\section*{Solution key: where does the wavepacket oscillation in stimulated emission vanish?}

\subsection*{Problem and premises}

A chromophore has two electronic states, $g$ and $e$, and one undamped harmonic mode of angular frequency $\omega_0$ in both:
\begin{equation}
H_g=\hbar\omega_0\,b^\dagger b,\qquad
H_e=\hbar\omega_{00}+\hbar\omega_0\,(b^\dagger-\sqrt S)(b-\sqrt S).
\end{equation}
Here $[b,b^\dagger]=1$, $\omega_{00}$ is the zero-phonon frequency and $S>0$ is the Huang--Rhys factor. The system starts in the vibrational ground state $|0\rangle$ of $g$. The transition dipole is independent of the nuclear coordinate (Condon approximation), and the pump is a delta pulse at $t=0$.

The probe, at $t>0$, is taken to be a snapshot: the nuclei are frozen while it acts. Each electronic population then gives a band equal to its distribution of the vertical gap
\begin{equation}
\hat\Omega=(H_e-H_g)/\hbar=\omega_{00}+S\omega_0-\sqrt S\,\omega_0\,(b+b^\dagger),
\end{equation}
convolved with a Gaussian of standard deviation $\sigma_p$. Frequency prefactors are divided out. The model contains no excited-state absorption and no signal from electronic coherence left by the pump.

In a coherent state with $\langle b\rangle=\beta$, the operator $b+b^\dagger$ is Gaussian with mean $2\,\mathrm{Re}\,\beta$ and variance 1. The band of unit area is therefore $G(\omega-\langle\hat\Omega\rangle)$, with
\begin{equation}
G(s)=G_0\,e^{-s^2/2\sigma^2},\qquad G_0=\frac{1}{\sqrt{2\pi}\,\sigma},\qquad \sigma^2=S\omega_0^2+\sigma_p^2 .
\end{equation}
The values $\beta=0$ and $\beta=\sqrt S$ give the absorption maximum and the relaxed emission maximum, separated by the Stokes shift $A$:
\begin{equation}
\omega_{\rm abs}=\omega_{00}+S\omega_0,\qquad
\omega_{\rm em}=\omega_{00}-S\omega_0,\qquad A=2S\omega_0 .
\end{equation}
With $\theta=\omega_0t$, write the stimulated-emission band, counted positive, as $F=a_0+\sum_{n\ge1}a_n\cos n\theta$, where
\begin{equation}\label{eq:an}
a_n(\omega)=\frac2\pi\int_0^\pi F(\omega,\theta)\cos n\theta\,d\theta\qquad(n\ge1).
\end{equation}
\emph{Find the node of the fundamental $a_1$, the behaviour of $a_2$ there, and the contribution of the bleach to the oscillation.}

\subsection*{(a) A wrong attempt}

\textbf{This attempt is wrong and its answer earns no credit.}

The pump places $|0\rangle$ on the upper surface. There $\dot b=-i\omega_0(b-\sqrt S)$, so the packet is a coherent state with $\beta=\sqrt S\,(1-e^{-i\theta})$. The emission centre is
\begin{equation}\label{eq:centre}
\omega_c(t)=\omega_{\rm abs}+\delta(t),\qquad \delta=A(\cos\theta-1).
\end{equation}
``The packet is born at the Franck--Condon point, so its motion modulates the band about the absorption maximum.'' With $y=\omega-\omega_{\rm abs}$,
\begin{equation}\label{eq:fault}
F=G(y-\delta)\approx G(y)-\delta\,G'(y)\qquad\text{(faulty step)}.
\end{equation}
The coefficient of $\cos\theta$ is
\begin{equation}\label{eq:wrong}
a_1^{\rm wrong}=-A\,G'(y)=\frac{Ay}{\sigma^2}\,G(y).
\end{equation}
``The fundamental vanishes and changes sign at the absorption maximum.'' \textbf{This conclusion is wrong.}

\subsection*{(b) The symptom}

By Eq.~\eqref{eq:centre}, $\omega_{\rm abs}$ is the upper turning point of the band centre, which reaches it once per period. A probe there sees $F=G(A(1-\cos\theta))$. This falls monotonically between $\theta=0$ and $\theta=\pi$, with
\begin{equation}\label{eq:ratio}
\frac{F(\omega_{\rm abs},\pi)}{F(\omega_{\rm abs},0)}=e^{-2A^2/\sigma^2}<1 ,
\end{equation}
whereas Eq.~\eqref{eq:fault} predicts a constant signal. Pairing $\theta$ with $\pi-\theta$ in Eq.~\eqref{eq:an} gives
\begin{equation}\label{eq:pair}
a_1(\omega)=\frac2\pi\int_0^{\pi/2}\bigl[F(\omega,\theta)-F(\omega,\pi-\theta)\bigr]\cos\theta\,d\theta .
\end{equation}
For a falling signal the bracket is positive, so $a_1(\omega_{\rm abs})>0$. The alleged node oscillates at the fundamental.

\subsection*{(c) The faulty line}

Equation~\eqref{eq:centre} is correct. The fault is Eq.~\eqref{eq:fault}, which expands about the starting point of the motion instead of its mean: $\delta$ averages to $-A$. The first discarded term is $\tfrac12\delta^2G''(y)$, and
\begin{equation}
\delta^2=A^2\left(\tfrac32-2\cos\theta+\tfrac12\cos2\theta\right)
\end{equation}
contains the fundamental. Keeping it gives
\begin{equation}
a_1=-A\,G'(y)-A^2G''(y)+O(A^3).
\end{equation}
At $y=0$ the retained term vanishes and the discarded one, $A^2G_0/\sigma^2$, leads. The two terms begin the Taylor series of $-A\,G'(y+A)$, whose zero is at $y=-A$, that is, at $\omega_{\rm em}$.

\subsection*{(d) The mended derivation}

\paragraph{Motion.} Equation~\eqref{eq:centre}, written about its mean, reads
\begin{equation}
\omega_c(t)=\omega_{00}-S\omega_0+2S\omega_0\cos\omega_0t .
\end{equation}
With $x=\omega-\omega_{\rm em}$, and with no expansion in $A$,
\begin{equation}\label{eq:F}
F=G(x-A\cos\theta).
\end{equation}
Regard the $a_n$ as functions of $x$. Since $G$ is even, the substitution $\theta\to\pi-\theta$ in Eq.~\eqref{eq:an} yields
\begin{equation}
a_n(-x)=(-1)^n\,a_n(x).
\end{equation}
Every odd harmonic therefore vanishes at $x=0$.

\paragraph{Node and phase flip.} Inserting Eq.~\eqref{eq:F} into Eq.~\eqref{eq:pair} gives
\begin{equation}\label{eq:a1}
a_1(x)=\frac4\pi\,G(x)\int_0^{\pi/2}e^{-A^2\cos^2\theta/2\sigma^2}
\sinh\!\left(\frac{xA\cos\theta}{\sigma^2}\right)\cos\theta\,d\theta .
\end{equation}
The integrand has the sign of $x$, so $a_1$ has a single zero:
\begin{equation}
\boxed{\;\omega_{\rm node}=\omega_{\rm em}=\omega_{00}-S\omega_0\;}
\end{equation}
Above it the fundamental is $|a_1|\cos\omega_0t$; below it, $|a_1|\cos(\omega_0t+\pi)$. The phase jumps by $\pi$ at the relaxed emission maximum.

\paragraph{Second harmonic.} The band centre crosses $\omega_{\rm em}$ twice per period. With $z=A^2/4\sigma^2$, the signal there is $G_0\,e^{-z(1+\cos2\theta)}$. The modified Bessel functions obey $\int_0^\pi e^{-z\cos2\theta}\cos2k\theta\,d\theta=\pi(-1)^kI_k(z)$, so
\begin{equation}\label{eq:a2}
a_2(0)=-2G_0\,e^{-z}I_1(z)<0 .
\end{equation}
Because $a_2$ is even, it is stationary at $x=0$. Using $G''(s)=(s^2/\sigma^2-1)G(s)/\sigma^2$ and $I_2=I_0-2I_1/z$, its curvature is
\begin{equation}
a_2''(0)=\frac{2G_0e^{-z}}{\sigma^2}\bigl[2z(I_0-I_1)-I_1\bigr].
\end{equation}
The representations $I_0-I_1=\pi^{-1}\int_0^\pi e^{z\cos\phi}(1-\cos\phi)\,d\phi$ and $I_1=(z/\pi)\int_0^\pi e^{z\cos\phi}\sin^2\phi\,d\phi$ turn the bracket into
\begin{equation}
\frac z\pi\int_0^\pi e^{z\cos\phi}(1-\cos\phi)^2\,d\phi>0 .
\end{equation}
A negative value with positive curvature means that $|a_2|$ has a local maximum at the node of the fundamental.

\paragraph{Bleach.} A delta pulse with a Condon dipole acts as the identity on the nuclear state. For pulse area $2\chi$,
\begin{equation}
|g,0\rangle\;\to\;\cos\chi\,|g,0\rangle-i\sin\chi\,|e,0\rangle .
\end{equation}
The part left in $g$ is still an eigenstate of $H_g$ and does not move. Bleach and stimulated emission add up to
\begin{equation}
\sin^2\!\chi\,\bigl[G(\omega-\omega_{\rm abs})+F(\omega,\omega_0t)\bigr].
\end{equation}
The bleach term is constant in time: it carries no wavepacket and leaves the node at $\omega_{\rm em}$.

\subsection*{(e) Size of the error}

Take a model aromatic chromophore with one ring mode, and quote frequencies as wavenumbers $\omega/2\pi c$. The assumed parameters are a mode at 1400 cm$^{-1}$, a Huang--Rhys factor of 0.7, a zero-phonon line at 23000 cm$^{-1}$ and a broadening $\sigma_p$ of 2000 cm$^{-1}$. All results below belong to this snapshot model. The vibrational period is 23.8 fs, and $\sigma$ is 2318 cm$^{-1}$.

The attempt puts the node at 23980 cm$^{-1}$ (417 nm). It lies at 22020 cm$^{-1}$ (454 nm). The error is the whole Stokes shift $2S\omega_0$, which is 1960 cm$^{-1}$, or 37 nm in wavelength. Equations~\eqref{eq:wrong}, \eqref{eq:a1} and \eqref{eq:a2}, together with Eq.~\eqref{eq:an} for $a_2$ away from the node, give:

\begin{center}
\begin{tabular}{lccc}
\hline
Probe frequency & $a_1^{\rm wrong}/G_0$ & $a_1/G_0$ & $a_2/G_0$\\
\hline
$\omega_{\rm em}$ & -0.500 & 0 & -0.150\\
$\omega_{00}$ & -0.327 & 0.255 & -0.117\\
$\omega_{\rm abs}$ & 0 & 0.408 & -0.040\\
\hline
\end{tabular}
\end{center}

At the alleged node the emission falls within half a period to 23.9 percent of its initial value, by Eq.~\eqref{eq:ratio}. The fundamental there has 94 percent of the largest amplitude that Eq.~\eqref{eq:a1} reaches. Throughout $\omega_{\rm em}<\omega<\omega_{\rm abs}$, where $x>0$ but $y<0$, the attempt gives the wrong sign, a phase error of $\pi$.

The plot below shows $a_1$, $a_1^{\rm wrong}$ and $a_2$, in units of $G_0$, against the probe wavenumber for $A$ = 1960 cm$^{-1}$ and $\sigma$ = 2318 cm$^{-1}$. The true fundamental crosses zero at $\omega_{\rm em}$ and the attempt at $\omega_{\rm abs}$, so the two have opposite signs between the marked frequencies. The second harmonic is negative and largest in magnitude at $\omega_{\rm em}$, where the signal still oscillates although the fundamental vanishes.

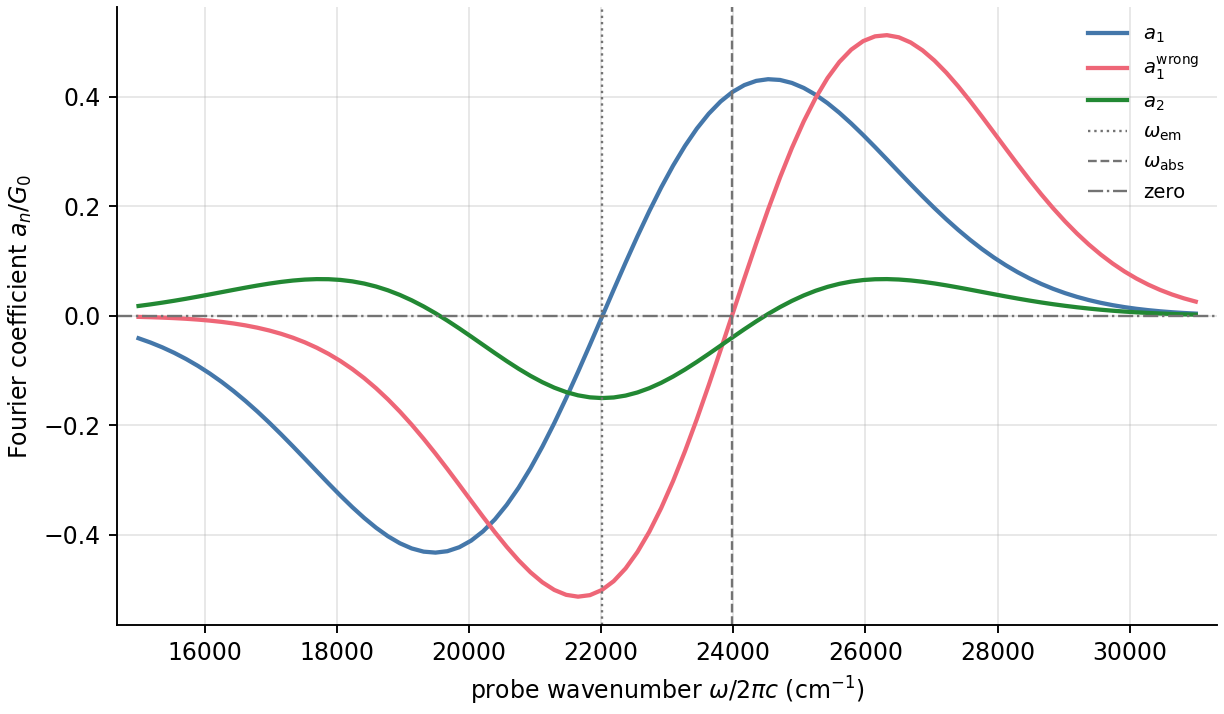

